Question: Why does the oxygen window for vertical cryogenic vias get so narrow at low ion flux?

I am setting up a model for etching deep via holes in a cold silicon wafer, with a plasma that supplies fluorine atoms, oxygen atoms and ions. In my picture oxygen sticks to the silicon and protects it, and fluorine strips the oxygen off again. Ions knock it off too, but they hit the floor of the hole and miss the wall. I want the wall protected while the floor keeps etching.

Between which two oxygen fluxes does that happen? How does the range shrink when I turn the ion flux down, and what does that do to the etch rate and to the depth I can reach? I would like to see every step, starting from the assumptions.

Answer

Both limits follow from one balance of oxygen atoms, written once for the wall and once for the floor. Oxygen has to arrive fast enough to beat fluorine on the wall, and slowly enough to lose against fluorine and ions together on the floor. The gap between these two demands is the removal by ions, so the width of the window is proportional to the ion flux. Here is the derivation.

1. Premises

(a) Geometry and fluxes. The hole has a vertical wall and a flat floor and lies under a mask that does not erode. A flux is the number of particles that strike unit area of the surface in question per unit time. The fluxes J_O of oxygen atoms and J_F of fluorine atoms are prescribed, positive, constant in time and the same on wall and floor; section 7 relaxes this for oxygen. Ions travel parallel to the axis of the hole and are not reflected, so the floor receives an ion flux J_i and the wall receives none.

(b) Adsorption. The surface has N sites per unit area, each of which holds at most one oxygen atom. The occupied fraction is the coverage θ. Arriving particles strike sites at random. An oxygen atom sticks with probability s on an empty site and does not stick on an occupied one.

(c) Removal by fluorine. A fluorine atom that strikes an occupied site removes the oxygen atom with probability b.

(d) Removal by ions. An ion removes on average Y oxygen atoms from a fully covered surface, and Yθ from a surface of coverage θ.

(e) Cold surface. Oxygen neither desorbs thermally nor migrates along the surface. Removed oxygen does not return, and departing silicon takes no oxygen with it. The wafer temperature and the ion energy are fixed, and s, b and Y are positive constants.

(f) Blocking. There is a fixed coverage c, with 0 < c < 1, at which etching stops: a surface recedes at a positive speed for θ < c and stands still for θ ≥ c. Ions affect this speed through the coverage and do not sputter silicon.

(g) Etch law. Where a value of the speed is needed, it is taken to fall linearly with coverage,

v = v₀ (1 − θ/c) for θ < c, and v = 0 for θ ≥ c.   (1)

The speed of the bare surface is v₀ = κ J_F, with a constant κ. The window itself, derived in sections 2 to 4, rests on (a) to (f) and makes no use of this linear form.

I call the etch anisotropic when, at steady coverage, the wall stands still and the floor recedes.

2. The coverage on wall and floor

Introduce three rates per unit area,

A = s J_O,  B = b J_F,  I = Y J_i.

Of the oxygen atoms that arrive, a fraction 1 − θ finds an empty site, so by (b) the surface gains A(1 − θ) atoms per unit area and time. Of the fluorine atoms, a fraction θ finds an occupied site, so by (c) the surface loses Bθ. By (d) the floor loses a further Iθ. Premise (e) excludes other gains and losses. The number of adsorbed atoms per unit area is Nθ, and therefore on the floor

N dθ/dt = A(1 − θ) − (B + I)θ.   (2)

The wall obeys the same equation with I = 0.

Collecting the terms in θ turns the right side into A − (A + B + I)θ. It vanishes at one value of θ, the steady coverage. With the subscripts w for wall and f for floor,

θ_w = A/(A + B),  θ_f = A/(A + B + I).   (3)

To see that the surface reaches this state, write (2) as N dθ/dt = −(A + B + I)(θ − θ_f). The difference θ − θ_f then decays exponentially, and so does θ − θ_w on the wall:

floor: θ(t) = θ_f + [θ(0) − θ_f] exp(−t/τ_f),  τ_f = N/(A + B + I),

wall: θ(t) = θ_w + [θ(0) − θ_w] exp(−t/τ_w),  τ_w = N/(A + B).   (4)

The steady coverages are thus stable and independent of the initial coverage. The site density N sets the relaxation times and drops out of (3).

Subtracting the two coverages gives

θ_w − θ_f = A I/[(A + B)(A + B + I)].   (5)

For any positive ion flux the floor is less covered than the wall. The task is to choose the oxygen flux so that the threshold c falls between the two coverages.

3. The two inequalities

By (f), the wall stands still when θ_w ≥ c and the floor recedes when θ_f < c. Anisotropy is therefore equivalent to

θ_f < c ≤ θ_w.

Take the wall first. Its condition reads A/(A + B) ≥ c. Multiplying by the positive number A + B gives A ≥ cA + cB. Moving cA to the left and dividing by the positive number c gives

A(1 − c)/c ≥ B.

The floor condition reads A/(A + B + I) < c. The same operations give A < cA + c(B + I), and then

A(1 − c)/c < B + I.

The same quantity stands on the left of both results, so they join into one chain. With A, B and I written out,

b J_F ≤ s J_O (1 − c)/c < b J_F + Y J_i.   (6)

This is the oxygen window. Each step above can be reversed, so (6) is both necessary and sufficient for anisotropy under premises (a) to (f).

The two ends differ because a coverage equal to c counts as blocked. At the lower end the wall has θ_w = c and is protected, so that end belongs to the window. At the upper end the floor has θ_f = c and stops, so that end is excluded.

Multiplying (6) by c shows what is being compared. A surface held at the threshold coverage gains oxygen at the rate s J_O (1 − c). It loses oxygen at the rate c b J_F if it is a wall, and at the rate c(b J_F + Y J_i) if it is the floor. The gain must at least match the first loss and must fall short of the second.

4. The width of the window

Solving (6) for the oxygen flux gives J_min ≤ J_O < J_max, with

J_min = [c/(1 − c)] b J_F/s,

J_max = [c/(1 − c)] (b J_F + Y J_i)/s.   (7)

The lower edge contains no ion flux, because it is a property of the wall. The width is

J_max − J_min = [c/(1 − c)] Y J_i/s,   (8)

which contains no fluorine flux. Dividing (8) by J_min gives the relative width

w = (J_max − J_min)/J_min = Y J_i/(b J_F).   (9)

Both s and c have cancelled. A change in the sticking probability or in the threshold multiplies both edges by the same factor and leaves their ratio as it was. The relative width is the ratio of the rate at which ions remove oxygen to the rate at which fluorine removes it.

"Low ion flux" now has a definite meaning: J_i is small compared with b J_F/Y, so that w is small compared with 1. As J_i is turned down, the lower edge stays put and the upper edge moves linearly towards it. At J_i = 0 the chain (6) asks for a number that is at least b J_F and also less than b J_F, and the window is empty.

For the remaining steps, measure the oxygen flux in units of its lower limit,

x = J_O/J_min = A(1 − c)/(cB).

The window becomes

1 ≤ x < 1 + w.   (10)

Insert A = Bxc/(1 − c) and I = Bw into (3), and multiply numerator and denominator by (1 − c)/B. The coverages become

θ_w = cx/[cx + 1 − c],

θ_f = cx/[cx + (1 − c)(1 + w)].   (11)

There are three regimes. For x < 1, wall and floor both etch, and the hole widens under the mask. For 1 ≤ x < 1 + w, the floor etches and the wall stands still. For x ≥ 1 + w, both are blocked and the hole gets no deeper. A state with an etching wall and a blocked floor is ruled out by (5).

5. The etch speed in and below the window

Now use the etch law (1). From (11),

1 − θ_f/c = [cx + (1 − c)(1 + w) − x]/[cx + (1 − c)(1 + w)].

In the numerator, cx − x = −(1 − c)x, so the factor 1 − c can be taken out. For x < 1 + w the floor moves at

v_f = v₀ (1 − c)(1 + w − x)/[cx + (1 − c)(1 + w)].   (12)

As x grows the numerator falls and the denominator rises, so v_f decreases steadily and reaches zero at the upper edge. The fastest anisotropic etch is therefore at the lower edge, x = 1. There the denominator is c + (1 − c)(1 + w) = 1 + (1 − c)w, and

v_max = v₀ (1 − c)w/[1 + (1 − c)w].   (13)

For small w this tends to v₀(1 − c)w. A narrow window is thus also a slow one. The reason is contained in (5): when the wall is at the threshold and the ion flux is low, the floor lies just below the threshold.

More fluorine cannot lift the speed beyond a bound set by the ions. Since v₀ = κ J_F and w = Y J_i/(b J_F), the product v₀w equals κ Y J_i/b. The denominator of (13) exceeds 1 for positive ion flux, so

v_max < κ (1 − c) Y J_i/b.   (14)

Raising J_F at fixed J_i, with the oxygen raised in proportion to stay at x = 1, brings v_max closer to this bound while it drives the relative width w to zero.

Next consider too little oxygen, x < 1. The wall speed follows from (12) on setting w = 0:

v_w = v₀ (1 − c)(1 − x)/[cx + 1 − c].

Dividing by (12),

v_w/v_f = [(1 − x)/(1 + w − x)] × [cx + (1 − c)(1 + w)]/[cx + 1 − c].   (15)

The second factor exceeds 1 for w > 0. If the oxygen flux falls short of J_min by the fraction ε = 1 − x, then

v_w/v_f > ε/(ε + w).

The damage done by a shortfall is measured against w. For w < 1, a shortfall ε = w already makes the wall recede at more than half the speed of the floor.

6. Newly exposed wall

The descending floor keeps creating new wall, which needs time to reach its steady coverage. To find how much silicon is lost meanwhile, add two premises: a new strip of wall starts with the steady coverage θ_f of the floor, and its recession does not alter the fluxes it receives. By (4), at age t the strip has the coverage

θ(t) = θ_w − (θ_w − θ_f) exp(−t/τ_w).

For 1 < x < 1 + w we have θ_f < c < θ_w, so the strip crosses the threshold at a finite age t_c. Setting θ(t_c) = c gives exp(−t_c/τ_w) = (θ_w − c)/(θ_w − θ_f), or

t_c = τ_w ln[(θ_w − θ_f)/(θ_w − c)].   (16)

Until then it recedes at the speed (v₀/c)(c − θ), where

c − θ(t) = (θ_w − θ_f) exp(−t/τ_w) − (θ_w − c).

Integrate from 0 to t_c. The first term gives τ_w(θ_w − θ_f)[1 − exp(−t_c/τ_w)], which by (16) equals τ_w(c − θ_f). The second gives −(θ_w − c)t_c. Since (v₀/c)(c − θ_f) = v_f, the sideways loss is

d = v_f τ_w − (v₀/c)(θ_w − c) t_c.   (17)

The subtracted term is positive, so d < v_f τ_w. At the edge x = 1, where θ_w = c, the strip approaches the threshold without crossing it. Its speed is then v_f exp(−t/τ_w), and the integral over all time is d = v_f τ_w.

Throughout the window, then, the wall loses no more than the distance the floor advances in one relaxation time τ_w. Under constant fluxes each strip created by the steadily moving floor has the same history and loses the same d. The finished wall is parallel to the axis, so the steady-state condition (6) does give a vertical wall.

7. A deep hole and an imperfect oxygen supply

Now let the oxygen flux vary, while J_F and J_i stay uniform and constant. Assume that at depth z the oxygen flux is exp(−z/λ) times its value at the mouth, with a decay length λ, and that the floor receives the same flux as the wall at its foot. Let the delivered flux differ from its setting by any fraction between −δ and +δ, with 0 ≤ δ < 1. Take these changes to be slow, so that each piece of surface has the steady coverage belonging to its local flux.

Let x₀ be the setting at the mouth in units of J_min, held fixed while the hole is etched from depth 0 to depth L. The wall is most at risk where it gets the least oxygen, which is at the foot of the finished hole with the supply low. This requires

x₀(1 − δ) exp(−L/λ) ≥ 1.

The floor is most at risk when it gets the most oxygen, which is at the start with the supply high. This requires

x₀(1 + δ) < 1 + w.

All other local fluxes lie between these two extremes, so the two conditions are also sufficient. Together they read

exp(L/λ)/(1 − δ) ≤ x₀ < (1 + w)/(1 + δ).   (18)

A suitable setting exists when the left end lies below the right end, that is, when

1 + w > [(1 + δ)/(1 − δ)] exp(L/λ).

With (9), this is a lower limit on the ion flux,

J_i > (b J_F/Y) ([(1 + δ)/(1 − δ)] exp(L/λ) − 1).   (19)

Solved for the depth instead, it is

L < L_max = λ ln[(1 + w)(1 − δ)/(1 + δ)],   (20)

provided the argument of the logarithm exceeds 1. The window (6) stays open for any positive ion flux, but the range of usable fixed settings closes at the finite ion flux given by (19).

Raising the oxygen supply during the etch removes the depth limit. When the floor is at depth ℓ, choose x₀ = (1 + w/2) exp(ℓ/λ). The floor and the foot of the wall then see a value of x between (1 + w/2)(1 − δ) and (1 + w/2)(1 + δ). The wall higher up gets more oxygen, which keeps it blocked. The lower value is at least 1 when δ ≤ w/(2 + w), and the upper value is below 1 + w when δ < w/(2 + w). The stricter of these rearranges to w > 2δ/(1 − δ), or

J_i > (b J_F/Y) 2δ/(1 − δ).   (21)

This is (19) with L = 0. No other programme of settings tolerates a lower ion flux, because the floor and the foot of the wall share one value of x, and that value has to satisfy (10) for both extremes of the supply error.

8. Numerical illustration at low ion flux

Take a model surface with these assumed parameters: s = 0.5, b = 0.002, Y = 2, c = 0.75, N = 1.0 × 10¹⁵ cm⁻², a bare etch speed v₀ = 200 nm/s at the fluorine flux used, and an oxygen decay length λ = 500 µm. The results below are properties of this model. Let the fluxes be J_F = 1.0 × 10¹⁹ cm⁻² s⁻¹ and J_i = 2.0 × 10¹⁵ cm⁻² s⁻¹.

The removal rates at full coverage are B = 2.0 × 10¹⁶ cm⁻² s⁻¹ and I = 4.0 × 10¹⁵ cm⁻² s⁻¹, so w = 0.20. By (7), the window is

1.20 × 10¹⁷ cm⁻² s⁻¹ ≤ J_O < 1.44 × 10¹⁷ cm⁻² s⁻¹.

By (13), the highest anisotropic speed is 9.52 nm/s, which is 4.8% of the bare speed.

In the middle of the window, at x = 1.10, the coverages (11) are θ_w = 0.767 and θ_f = 0.733, on either side of the threshold. The floor moves at 4.44 nm/s. The wall relaxes with τ_w = 11.6 ms, and a new strip is blocked after t_c = 7.80 ms. Its mean sideways loss (17) is d = 0.015 nm, below the bound v_f τ_w = 0.052 nm. Below the window, at x = 0.9, equation (15) gives a wall that recedes at 0.35 times the speed of the floor.

Now ask for a via of depth L = 50 µm with a supply error δ = 0.02. By (18), a fixed setting must satisfy

1.128 ≤ x₀ < 1.176.

The depth limit (20) is 71.2 µm. The ion flux must exceed 1.50 × 10¹⁵ cm⁻² s⁻¹ according to (19), and the chosen flux does.

The ion flux J_i is varied in the figure, with J_F = 1.0 × 10¹⁹ cm⁻² s⁻¹ and the surface parameters held fixed. As it is turned down, the upper edge J_max of the oxygen window falls linearly and meets the constant lower edge J_min at J_i = 0. The two limits (18) on a fixed setting, drawn as the flux x₀J_min at the mouth for L = 50 µm and δ = 0.02, cross already at J_i = 1.50 × 10¹⁵ cm⁻² s⁻¹, and a usable setting lies between them only to the right of this point.

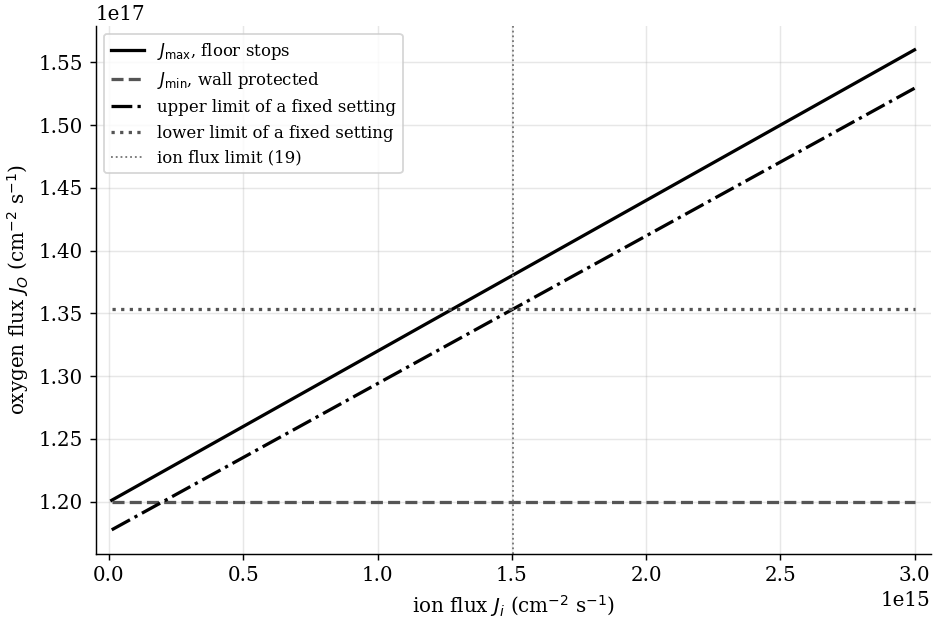

Halving the ion flux reduces the relative width to w = 0.10, the highest anisotropic speed to 4.88 nm/s and the depth limit to 27.7 µm. No fixed oxygen setting then keeps the etch anisotropic down to 50 µm over the whole range of supply error. The halved flux still exceeds the limit (21), which is 4.08 × 10¹⁴ cm⁻² s⁻¹, so an oxygen supply raised in proportion to exp(ℓ/λ) keeps the wall protected and the floor etching to the full depth.